SOLUTION KEY: ATOMIC HYDROGEN AND THE GROWTH RATE OF DIAMOND

Question

Diamond grows in a hot-filament reactor at 30 mbar. The filament is made hotter, so that the mole fraction of atomic hydrogen at the surface rises from 0.1 % (state 1) to 1 % (state 2). The methyl concentration [CH₃] at the surface, the gas temperature there and the substrate temperature stay the same. By what factor does the growth rate rise?

Model and conventions

Brackets denote gas concentrations at the surface. Of all surface sites, a fraction h ends in hydrogen, a fraction r is radical (open) and a fraction m carries adsorbed CH₃, so h + r + m = 1. The steps, with rates per site, are:

(a) abstraction of surface hydrogen by H, which opens a site: k₁[H]h
(b) recombination of H with a radical site: k₂[H]r
(c) adsorption of CH₃ on a radical site: k₃[CH₃]r
(d) thermal loss of adsorbed CH₃, which leaves a radical site: k_d m
(e) incorporation after H abstracts hydrogen from adsorbed CH₃, which is taken to leave a radical site: k_a[H]m

The growth rate G is the number of carbon atoms incorporated per site and unit time, G = k_a[H]m. The surface is in steady state, and [CH₃] is low enough that m ≪ 1.

Assumed model parameters: gas temperature at the surface 1200 K, K = k_d/k_a = 3 × 10¹⁵ cm⁻³, and radical fraction r₁ = 0.2 in state 1.

The ideal-gas law, [H] = x p/(k_B T), with x the mole fraction of H, gives
[H]₁ = 1.81 × 10¹⁴ cm⁻³ and [H]₂ = 1.81 × 10¹⁵ cm⁻³.

WRONG ATTEMPT: the answer below is incorrect

W1. Adsorbed methyl is in balance: k₃[CH₃]r = (k_d + k_a[H])m.

W2. Hence G = k_a[H]m = k₃[CH₃] r [H]/([H] + K).

W3. Abstraction opens sites at a rate proportional to [H], so the radical fraction is r = r₁[H]/[H]₁.

W4. Hence G = (k₃r₁/[H]₁) [CH₃] [H]²/([H] + K).

W5. The growth rate rises by the factor
G₂/G₁ = ([H]₂/[H]₁)² ([H]₁ + K)/([H]₂ + K) = 66.1. (Wrong.)

The symptom

Put state 2 into W3: r₂ = r₁[H]₂/[H]₁ = 2.0. A fraction of sites cannot exceed 1.

The limit of large [H] shows the same fault. W4 then grows in proportion to [H] without bound. Yet in steady state no more carbon can be incorporated than is adsorbed, and since r ≤ 1, G cannot exceed k₃[CH₃].

The faulty line

The fault is in W3. It counts the opening of sites by H, step (a), but lets their closing by H, step (b), stay independent of [H]. Both rates carry the factor [H]. W1 and W2 are sound; W4 and W5 inherit the fault.

Mended derivation

1. Write the full balance of radical sites:
k₁[H]h − k₂[H]r − k₃[CH₃]r + (k_d + k_a[H])m = 0.

2. By W1 the last two terms cancel. What remains is k₁[H]h = k₂[H]r. The factor [H] drops out, and r/h = k₁/k₂.

3. With m ≪ 1, h + r = 1, so
r = k₁/(k₁ + k₂).
The radical fraction does not depend on [H]. It is 0.2 in both states, which corresponds to k₂/k₁ = 4.0.

More hydrogen does change how fast this fraction is reached. Without methyl, dr/dt = k₁[H](1 − r) − k₂[H]r, so r relaxes at the rate (k₁ + k₂)[H] towards the same final value.

4. Insert r into W2:

G = k₃ [k₁/(k₁ + k₂)] [CH₃] [H]/([H] + K), with K = k_d/k_a.

For [H] ≪ K, thermal loss removes most of the adsorbed methyl and G is proportional to [H]. At [H] = K, half of it is incorporated. For [H] ≫ K, G saturates at k₃r[CH₃].

Step 4 is plotted here as G/(k₃[CH₃]) against [H], together with the wrong law W4, for K = 3 × 10¹⁵ cm⁻³ and r₁ = 0.2, with state 1 taken at 1200 K. The two laws agree in state 1. Beyond it the mended curve levels off towards r = 0.2, while W4 rises more steeply and crosses the upper bound G = k₃[CH₃] just above state 2.

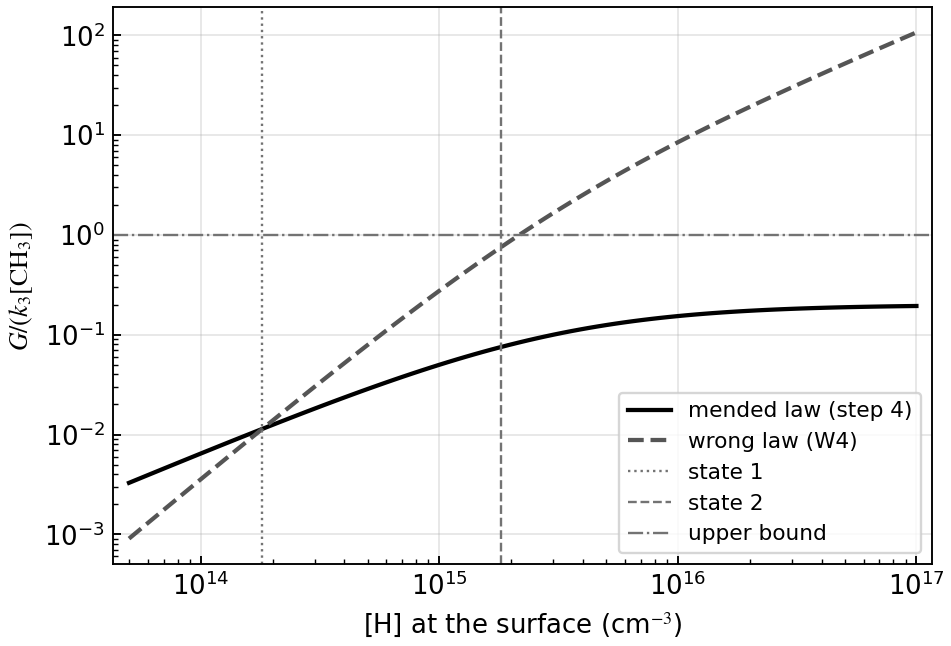

5. The growth rate rises by the factor
G₂/G₁ = ([H]₂/[H]₁) ([H]₁ + K)/([H]₂ + K) = 6.61.

ANSWER: the growth rate rises by a factor of 6.61.

Size of the error

The wrong attempt gives 66.1 in place of 6.61. It overestimates the rise by the factor [H]₂/[H]₁ = 10, which is the false growth of the radical fraction and does not depend on K.

The local reaction order in hydrogen, d ln G/d ln[H] at fixed [CH₃], shows the same error. The mended law gives K/([H] + K), which lies between 0 and 1; in state 2 it is 0.624. The wrong law gives 1 + K/([H] + K), which is 1.62 in state 2. The slip thus adds one full order in [H] and removes the saturation.